Dear colleague,

In a self-consistent calculation on your Si35H36 cluster with a pure GGA functional, the Coulomb matrix can be updated from the change in the density, and many integrals can be skipped on the way. The two derivations below show what may be skipped and how the resulting error accumulates.

CONVENTIONS AND RESULT

I use atomic units and real basis functions χ_a. The electron density is ρ(r) = Σ_ab P_ab χ_a(r) χ_b(r), with P symmetric and summed over spin. Further,

(ab|cd) = ∫∫ χ_a(r) χ_b(r) χ_c(r′) χ_d(r′) / |r − r′| d³r d³r′
J_ab[P] = Σ_cd P_cd (ab|cd)
Q_ab = √(ab|ab).

The integral keeps its value under a↔b, c↔d and ab↔cd. A unique quartet is one representative of all index orders related in this way. I write I for its integral, and m_ab = 2 for a ≠ b, m_ab = 1 for a = b.

Let P_0 be the density at the last full rebuild, P_k the density after k updates, and D_k = P_k − P_(k−1). The result has three parts.

(i) J[P_k] = J[P_(k−1)] + J[D_k].

(ii) At update k a unique quartet is skipped if
2 Q_ab Q_cd max(|D_ab|, |D_cd|) < τ,
with the elements of D taken from D_k.

(iii) If the rebuild skipped nothing, then after n ≥ 1 updates one quartet has left an error below nτ in any element of J. If the rebuild was screened by the same test applied to P_0, it counts as one more update, from zero density, and the bound is (n + 1)τ.

The Kohn–Sham matrix is F_k = h + J[P_k] + V_xc[P_k]. Part (i) concerns J, so V_xc is evaluated from the whole of P_k at every step.

FIRST DERIVATION: COUNTING MATRIX ELEMENTS

Step 1, linearity. Each J_ab is a sum of density elements times fixed integrals. Inserting P_k = P_(k−1) + D_k and splitting the sum gives (i).

Step 2, what one quartet contributes. In the sum for J_ab[D], the pair cd occurs as cd and, if c ≠ d, also as dc. Both carry the same integral and the same density element. The quartet therefore adds

m_cd D_cd I to J_ab, and m_ab D_ab I to J_cd.

If ab and cd are the same pair, these are one and the same contribution, added once.

Step 3, a bound on the integral. Let ρ_ab(k) = ∫ exp(−ik·r) χ_a χ_b d³r. The Fourier form of the Coulomb interaction is

(ab|cd) = (1/2π²) ∫ ρ_ab(k)* ρ_cd(k) / k² d³k.

The weight 1/k² is positive, so the Cauchy–Schwarz inequality gives |I| ≤ Q_ab Q_cd.

Step 4, one update. Since m ≤ 2, steps 2 and 3 bound both contributions by 2 Q_ab Q_cd max(|D_ab|, |D_cd|). A quartet that passes test (ii) therefore changes each element by less than τ.

Step 5, n updates. Let e_k be the error left by this quartet in J_ab, defined as true minus stored contribution. If the quartet is evaluated at update k, then e_k = e_(k−1). If it is skipped, e_k = e_(k−1) + m_cd D_cd I. In both cases |e_k| < |e_(k−1)| + τ. Starting from e_0 = 0, induction gives |e_n| < nτ. The same argument holds for J_cd. A screened rebuild starts from |e_0| < τ instead, which gives (n + 1)τ.

SECOND DERIVATION: ENERGY AND A LAGGING DENSITY

Step 1, the energy. The classical repulsion energy of the electron cloud is

U[P] = ½ Σ_abcd P_ab P_cd (ab|cd).

Take p_ab = P_ab = P_ba as one independent variable. Then ∂U/∂p_ab = m_ab J_ab. U is a homogeneous quadratic function, so its gradient is linear in P, and (i) follows.

Step 2, the share of one quartet. For two different pairs, 2 m_ab m_cd ordered index sets belong to the quartet. With the prefactor ½ its energy is

u = m_ab m_cd p_ab p_cd I.

Dividing ∂u/∂p_ab by m_ab gives its share of J_ab, namely m_cd p_cd I. For coinciding pairs u = ½ m_ab² p_ab² I, and the share is m_ab p_ab I, which has the same form.

Step 3, a bound from the field energy. Treat χ_a χ_b + t χ_c χ_d, with t real, as a charge density with electric field E. Its energy is

½ [(ab|ab) + 2t (ab|cd) + t² (cd|cd)] = (1/8π) ∫ |E|² d³r ≥ 0.

For (cd|cd) > 0, choose t = −(ab|cd)/(cd|cd). The inequality becomes (ab|ab) − (ab|cd)²/(cd|cd) ≥ 0, hence |I| ≤ Q_ab Q_cd. If (cd|cd) = 0, the expression is linear in t and can stay non-negative for all t only with I = 0, so the bound holds again.

Step 4, the lag. Give each quartet its own record p̃_cd of the density it has seen. At a complete rebuild p̃_cd equals the true element. When the quartet is evaluated, p̃_cd advances by D_cd; when it is skipped, p̃_cd stays. The stored share of J_ab is then m_cd p̃_cd I, and its error is

m_cd (p_cd − p̃_cd) I.

The lag p_cd − p̃_cd is the sum of D_cd over the skipped updates. Let their number be s ≤ n. If Q_ab Q_cd = 0, then I = 0 and there is no error. Otherwise test (ii) gives m_cd |D_cd| < τ/(Q_ab Q_cd) at each skip, so the lag times m_cd is at most sτ/(Q_ab Q_cd) in magnitude. Multiplying by |I| ≤ Q_ab Q_cd bounds the error by sτ, with strict inequality for s ≥ 1. This gives (iii), since s ≤ n. For a screened rebuild, start the record at zero density and count the rebuild as a possible skip.

CAN THE BOUND BE APPROACHED?

Yes. For concentric Gaussians with product densities exp(−p r²) and exp(−q r²), the Fourier formula gives

(ab|cd) = 2π^(5/2) / [p q √(p + q)]
(ab|cd)/(Q_ab Q_cd) = √[2√(pq)/(p + q)].

The ratio is 1 for p = q. Exponents 1 and 4 in one pair, 2 and 3 in the other, achieve this with four different functions. If D_cd = δ at every update and D_ab = 0, the error after n skips is 2n Q_ab Q_cd δ. It approaches nτ as 2 Q_ab Q_cd δ approaches τ from below.

Here is a model quartet of this kind, with a ≠ b and c ≠ d. Take τ = 10⁻¹⁰ and n = 8, with assumed values Q_ab = 2 × 10⁻⁴, Q_cd = 5 × 10⁻⁴ and δ = 4 × 10⁻⁴. Each update contributes 8.0 × 10⁻¹¹, below τ, and is skipped. The accumulated error is 6.4 × 10⁻¹⁰ hartree, below nτ = 8.0 × 10⁻¹⁰ hartree but above τ. Testing the total change P_n − P_0 instead would have kept this quartet.

The plot below shows the accumulated error of this model quartet and the bound nτ against the number of updates n, with τ = 10⁻¹⁰, Q_ab = 2 × 10⁻⁴, Q_cd = 5 × 10⁻⁴ and δ = 4 × 10⁻⁴ held fixed; only whole values of n have a meaning. The error stays below nτ after every update, but from the second update on it lies above τ.

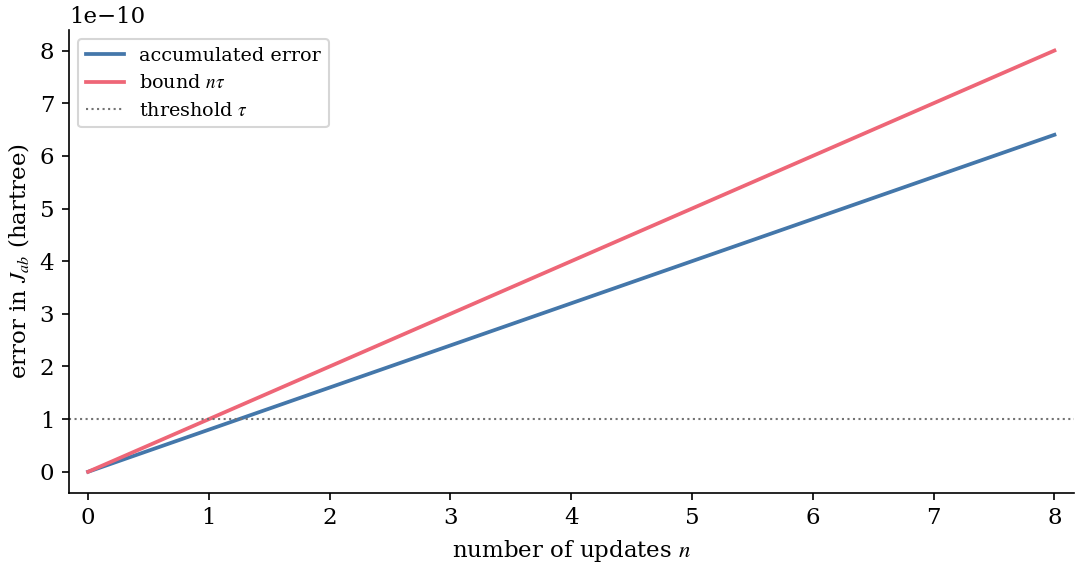

FROM ONE QUARTET TO A MATRIX ELEMENT

With N basis functions there are M = N(N + 1)/2 unique pairs cd, and each contributes once to J_ab. The total error of an element is therefore at most nτM. For Si35H36 I assume a basis with 18 functions per Si and 5 per H. Then N = 810 and M = 328455, and the values of τ and n above give a bound of 2.63 × 10⁻⁴ hartree. To guarantee an error of at most ε = 10⁻⁵ hartree over the same n updates after a complete rebuild, choose τ ≤ ε/(nM) = 3.81 × 10⁻¹² hartree.

IF EXCHANGE WERE ADDED

Closed-shell Hartree–Fock replaces J by J − ½K, with K_ac = Σ_bd P_bd (ab|cd). For four different indices, the quartet adds −½ D_bd I to the ac element, and likewise for ad, bc and bd. The Coulomb factor is 2 and the exchange factor ½. After doubling, the test quantity is

Q_ab Q_cd max(4|D_ab|, 4|D_cd|, |D_ac|, |D_ad|, |D_bc|, |D_bd|),

to be compared with 2τ. Your GGA has no K, so the last four entries drop out and test (ii) remains.

WHAT EACH ROUTE ASSUMES

Both routes assume real basis functions, a symmetric P, and a geometry and basis that stay fixed between rebuilds. Evaluated integrals carry no error, and the stored J belongs to P_(k−1) and has not been mixed with earlier matrices. Neither route requires the density changes to shrink.

The first route assumes that the pair densities have Fourier transforms with finite ∫ |ρ_ab(k)|²/k² d³k. It uses the integral symmetries to count contributions and needs no energy functional.

The second route assumes that J is the gradient of a quadratic energy, which rests on (ab|cd) = (cd|ab). It also assumes that potential and field fall off fast enough for the surface term to vanish when the repulsion energy is rewritten as field energy. In return, it shows that after a complete rebuild the error left by one quartet is bounded by sτ, where the number of skips s can be smaller than n.

With best regards,
your colleague from theory